\section*{Inferring the flexoelectric tensor of a rock-salt crystal}

A strain gradient polarises a crystal even when inversion symmetry forbids piezoelectricity. The linear response can be written with second derivatives of the displacement (type I) or with gradients of the strain (type II). This guide connects the two forms, then infers all the independent entries from three invented readings and the permittivity of MgO, and keeps a fourth invented reading as a check. Cover the text below each prompt until you have an answer.

\subsection*{1. Two ways to write one response}

Let $u_\beta(\mathbf r)$ be the displacement field, let indices after a comma in a field denote derivatives, and sum over repeated Greek indices. The strain is $\varepsilon_{\beta\gamma}=(u_{\beta,\gamma}+u_{\gamma,\beta})/2$. At zero macroscopic electric field the two forms are
\begin{equation}
P_\alpha=\mu^{\rm I}_{\alpha\beta,\gamma\lambda}\,u_{\beta,\gamma\lambda},
\qquad
P_\alpha=\mu^{\rm II}_{\alpha\lambda,\beta\gamma}\,\varepsilon_{\beta\gamma,\lambda}.
\label{eq:forms}
\end{equation}
In $\mu$ the comma separates index pairs. Each tensor is taken symmetric in its last pair.

\textbf{Predict.} Can the second derivatives of $u$ be recovered from strain gradients alone, although the strain omits the local rotation?

They can. Writing out the three strain gradients and cancelling equal mixed derivatives gives
\begin{equation}
u_{\beta,\gamma\lambda}
=\varepsilon_{\beta\gamma,\lambda}+\varepsilon_{\beta\lambda,\gamma}-\varepsilon_{\gamma\lambda,\beta}.
\label{eq:kin}
\end{equation}
Insert this into the type-I form. Since $\mu^{\rm I}$ is symmetric in $\gamma\lambda$, the first two terms contribute equally, and together they give $2\mu^{\rm I}_{\alpha\beta,\gamma\lambda}\varepsilon_{\beta\gamma,\lambda}$. Symmetrise this coefficient in $\beta\gamma$, and rename the indices of the third term so that it also multiplies $\varepsilon_{\beta\gamma,\lambda}$. The result is
\begin{equation}
\mu^{\rm II}_{\alpha\lambda,\beta\gamma}
=\mu^{\rm I}_{\alpha\beta,\gamma\lambda}
+\mu^{\rm I}_{\alpha\gamma,\lambda\beta}
-\mu^{\rm I}_{\alpha\lambda,\beta\gamma}.
\label{eq:ItoII}
\end{equation}
In the other direction, symmetry in $\beta\gamma$ turns the type-II form into $P_\alpha=\mu^{\rm II}_{\alpha\lambda,\beta\gamma}u_{\beta,\gamma\lambda}$. Symmetrising in $\gamma\lambda$ gives
\begin{equation}
\mu^{\rm I}_{\alpha\beta,\gamma\lambda}
=\tfrac12\left(\mu^{\rm II}_{\alpha\lambda,\beta\gamma}
+\mu^{\rm II}_{\alpha\gamma,\beta\lambda}\right).
\label{eq:IItoI}
\end{equation}
The map is invertible, so the two tensors carry the same information. Each has $3\times3\times6=54$ components before crystal symmetry is used.

\subsection*{2. What cubic symmetry leaves}

MgO in the rock-salt structure has space group $Fm\bar3m$ and point group $m\bar3m$.

\textbf{Predict.} How many independent entries survive?

The mirror $x\to-x$ reverses the sign of an entry for every index 1 it carries. An entry with an odd number of 1s therefore vanishes, and the same holds for 2 and 3. Permutations of the cubic axes equate the remaining entries within three families:
\begin{equation}
L=\mu^{\rm II}_{11,11},\qquad
T=\mu^{\rm II}_{11,22},\qquad
S=\mu^{\rm II}_{12,12}.
\end{equation}
The first component of the polarisation becomes
\begin{equation}
P_1=L\,\varepsilon_{11,1}
+T(\varepsilon_{22,1}+\varepsilon_{33,1})
+2S(\varepsilon_{12,2}+\varepsilon_{13,3}),
\label{eq:cubic}
\end{equation}
and the other components follow by permuting the axes. The factor 2 arises because $\varepsilon_{12}$ and $\varepsilon_{21}$ both occur in the sum. Equation~\eqref{eq:IItoI} gives the type-I entries
\begin{equation}
\mu^{\rm I}_{11,11}=L,\qquad
\mu^{\rm I}_{11,22}=S,\qquad
\mu^{\rm I}_{12,12}=\tfrac12(S+T).
\label{eq:typeI}
\end{equation}
The same pair of numerical subscripts thus labels different physical responses in the two forms: $\mu^{\rm I}_{11,22}$ equals $S$, whereas $\mu^{\rm II}_{11,22}$ is $T$.

\subsection*{3. The readings}

Consider a static calculation that imposes the displacement wave
\begin{equation}
\mathbf u=a\,\mathbf n\cos(\mathbf q\cdot\mathbf r),
\end{equation}
where $\mathbf n$ is a unit vector. Here $\mathbf u$ is the unweighted mean displacement of the two ions in a cell, and their relative displacement is free to relax. The amplitude is $a=1$ pm and the wavelength is 20 nm, both without error. The polarisation is reported as $\mathbf P=-\Pi\,\mathbf n\cos(\mathbf q\cdot\mathbf r)$.

The readings below were made up for this exercise and rounded as data are. Their standard errors are independent.

\begin{center}
\begin{tabular}{lllll}
Wave & $\mathbf q$ along & $\mathbf n$ along & $\Pi$ ($\mu$C/m$^2$) & error ($\mu$C/m$^2$)\\
\hline
A & $[100]$ & $[100]$ & 2.01 & 0.02\\
B & $[010]$ & $[100]$ & 4.93 & 0.03\\
C & $[110]$ & $[1\bar10]$ & 6.91 & 0.03\\
D & $[110]$ & $[110]$ & 1.81 & 0.02
\end{tabular}
\end{center}

We shall infer $L$, $T$ and $S$ from A, B and C, and keep D as a check.

\subsection*{4. The electric field hidden in two waves}

\textbf{Predict.} Two of the four waves do not have zero macroscopic field. Which ones?

The field $\mathbf E$ is minus the gradient of the macroscopically averaged electrostatic potential, so it points along $\mathbf q$. Waves B and C are polarised perpendicular to $\mathbf q$. With no free charge they carry no field. Waves A and D are polarised along $\mathbf q$, and there $\nabla\cdot\mathbf D=0$ requires the oscillating displacement field $\mathbf D$ to vanish.

Let $K$ be the static relative permittivity, which is a scalar in a cubic crystal, and let $P^{(0)}$ be the polarisation that the same strain gradient would produce at zero field. To leading order in $q$, the longitudinal components obey
\begin{equation}
P=\epsilon_0(K-1)E+P^{(0)},\qquad
\epsilon_0E+P=0
\quad\Longrightarrow\quad
P=\frac{P^{(0)}}{K}.
\label{eq:screen}
\end{equation}
For MgO we take the compiled room-temperature value $K=9.8$ (listed by Hong, 2013). Its standard error is assumed to be $\sigma_K=0.1$, independent of the errors of the readings.

\subsection*{5. From waves to tensor entries}

Divide out the size of the imposed gradient by defining $m=\Pi/(q^2a)$.

\textbf{Predict.} Which combination of $L$, $T$ and $S$ does the transverse wave C measure?

For wave C, $u_2=-u_1$, and both fields depend on $x+y$. The shear strain $\varepsilon_{12}$ therefore vanishes, while $\varepsilon_{22}=-\varepsilon_{11}$. Equation~\eqref{eq:cubic} then leaves $L-T$, and the two derivatives along the diagonal supply a factor $1/2$. Treating the other waves in the same way, and using Eq.~\eqref{eq:screen} for A and D, we find
\begin{equation}
m_A=\frac{L}{K},\quad
m_B=S,\quad
m_C=\frac{L-T}{2},\quad
m_D=\frac{L+T+2S}{2K}.
\label{eq:forward}
\end{equation}
The first three relations can be solved at once:
\begin{equation}
L=Km_A,\qquad
T=Km_A-2m_C,\qquad
S=m_B.
\label{eq:inverse}
\end{equation}
The readings give $L=199.6$ pC/m, $T=59.6$ pC/m and $S=50.0$ pC/m. These entries belong to the invented readings and are not measured properties of MgO.

\subsection*{6. How the errors carry through}

Let $\sigma_A$, $\sigma_B$ and $\sigma_C$ be the standard errors of $m_A$, $m_B$ and $m_C$, obtained by dividing the tabulated errors by $q^2a$. To first order, Eq.~\eqref{eq:inverse} gives
\begin{equation}
\delta L=K\,\delta m_A+m_A\,\delta K,\qquad
\delta T=\delta L-2\,\delta m_C,\qquad
\delta S=\delta m_B.
\label{eq:delta}
\end{equation}
Squaring and averaging, with independent input errors, yields
\begin{equation}
\sigma_L^2=K^2\sigma_A^2+m_A^2\sigma_K^2,\qquad
\sigma_T^2=\sigma_L^2+4\sigma_C^2,\qquad
\sigma_S=\sigma_B.
\label{eq:var}
\end{equation}
The reading of wave A contributes $K\sigma_A=1.99$ pC/m to $\sigma_L$, and the permittivity contributes $m_A\sigma_K=2.04$ pC/m. The two combine in quadrature.

\textbf{Predict.} Are the errors of $L$ and $T$ independent?

They are not, because $\delta L$ appears in full inside $\delta T$. Their covariance is $\sigma_L^2$, and their correlation coefficient is $\sigma_L/\sigma_T=0.98$. The error of $S$ is independent of both.

For the type-I entry $\mu^{\rm I}_{12,12}=(S+T)/2$ the independence of $S$ and $T$ gives the error $\tfrac12\sqrt{\sigma_S^2+\sigma_T^2}$. The inferred tensors are:

\begin{center}
\begin{tabular}{llll}
Type II & Type I & Value (pC/m) & error (pC/m)\\
\hline
$\mu^{\rm II}_{11,11}=L$ & $\mu^{\rm I}_{11,11}$ & 199.6 & 2.8\\
$\mu^{\rm II}_{11,22}=T$ & --- & 59.6 & 2.9\\
$\mu^{\rm II}_{12,12}=S$ & $\mu^{\rm I}_{11,22}$ & 50.0 & 0.3\\
--- & $\mu^{\rm I}_{12,12}$ & 54.8 & 1.5
\end{tabular}
\end{center}

\subsection*{7. Is the response isotropic?}

An isotropic medium cannot distinguish wave B from wave C, since a rotation carries one into the other. Hence isotropy requires $m_B=m_C$, or $L-T=2S$. To see that this condition is also sufficient, write the cubic tensor as
\begin{equation}
\mu^{\rm II}_{\alpha\lambda,\beta\gamma}
=T\delta_{\alpha\lambda}\delta_{\beta\gamma}
+S(\delta_{\alpha\beta}\delta_{\lambda\gamma}
+\delta_{\alpha\gamma}\delta_{\lambda\beta})
+\Delta\,\delta_{\alpha\lambda\beta\gamma},
\qquad
\Delta=L-T-2S.
\label{eq:iso}
\end{equation}
The last symbol is 1 when all four indices coincide and 0 otherwise. If $\Delta=0$, products of Kronecker deltas remain, and these keep their form under every rotation. An isotropic medium therefore has two independent entries.

\textbf{Predict.} $L$ and $T$ both suffer from the error of $K$. Will $\Delta$ suffer from it too?

Substitute Eq.~\eqref{eq:inverse}:
\begin{equation}
\Delta=2(m_C-m_B),\qquad
\sigma_\Delta=2\sqrt{\sigma_B^2+\sigma_C^2}.
\label{eq:aniso}
\end{equation}
Both $K$ and $m_A$ have cancelled. The result is $\Delta=40.1$ pC/m with a standard error of 0.9 pC/m. Since $\Delta$ exceeds ten times its standard error, these readings are incompatible with an isotropic tensor at that level.

Adding the errors of $L$, $T$ and $2S$ in quadrature, as though they were independent, would have given 4.1 pC/m. That is more than four times the correct error, and the difference comes entirely from the omitted covariance of $L$ and $T$.

The plot below shows the standard errors of $L$ and $\Delta$ against $\sigma_K$, with $K=9.8$ and the readings and their errors held fixed. The error of $L$ grows with $\sigma_K$, while the correct error of $\Delta$ stays level. The estimate without the covariance grows too, and it is too large even at $\sigma_K=0$, because $L$ and $T$ still share the error of $m_A$.

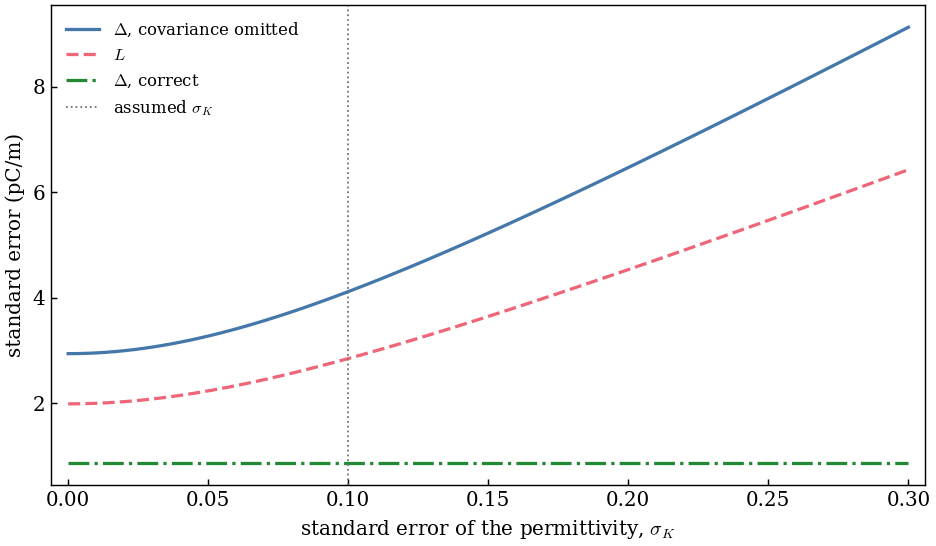

\subsection*{8. Testing the model with the fourth wave}

\textbf{Predict.} Express $m_D$ through the other three readings before looking at its value.

Equations~\eqref{eq:forward} and~\eqref{eq:inverse} give $m_D=m_A-(m_C-m_B)/K$. The common factor $q^2a$ drops out, so the residual
\begin{equation}
\rho=\Pi_D-\Pi_A+\frac{\Pi_C-\Pi_B}{K}
\end{equation}
should vanish within its error. Denote the tabulated errors by $s_A$ to $s_D$. First-order propagation gives
\begin{equation}
\sigma_\rho^2=s_D^2+s_A^2+\frac{s_B^2+s_C^2}{K^2}
+\left[\frac{(\Pi_C-\Pi_B)\,\sigma_K}{K^2}\right]^2.
\end{equation}
Numerically, $\rho=0.002$ $\mu$C/m$^2$ and $\sigma_\rho=0.029$ $\mu$C/m$^2$. The residual is smaller than its standard error, so the fourth reading is consistent with the three-entry cubic tensor and with the field correction used for the longitudinal waves.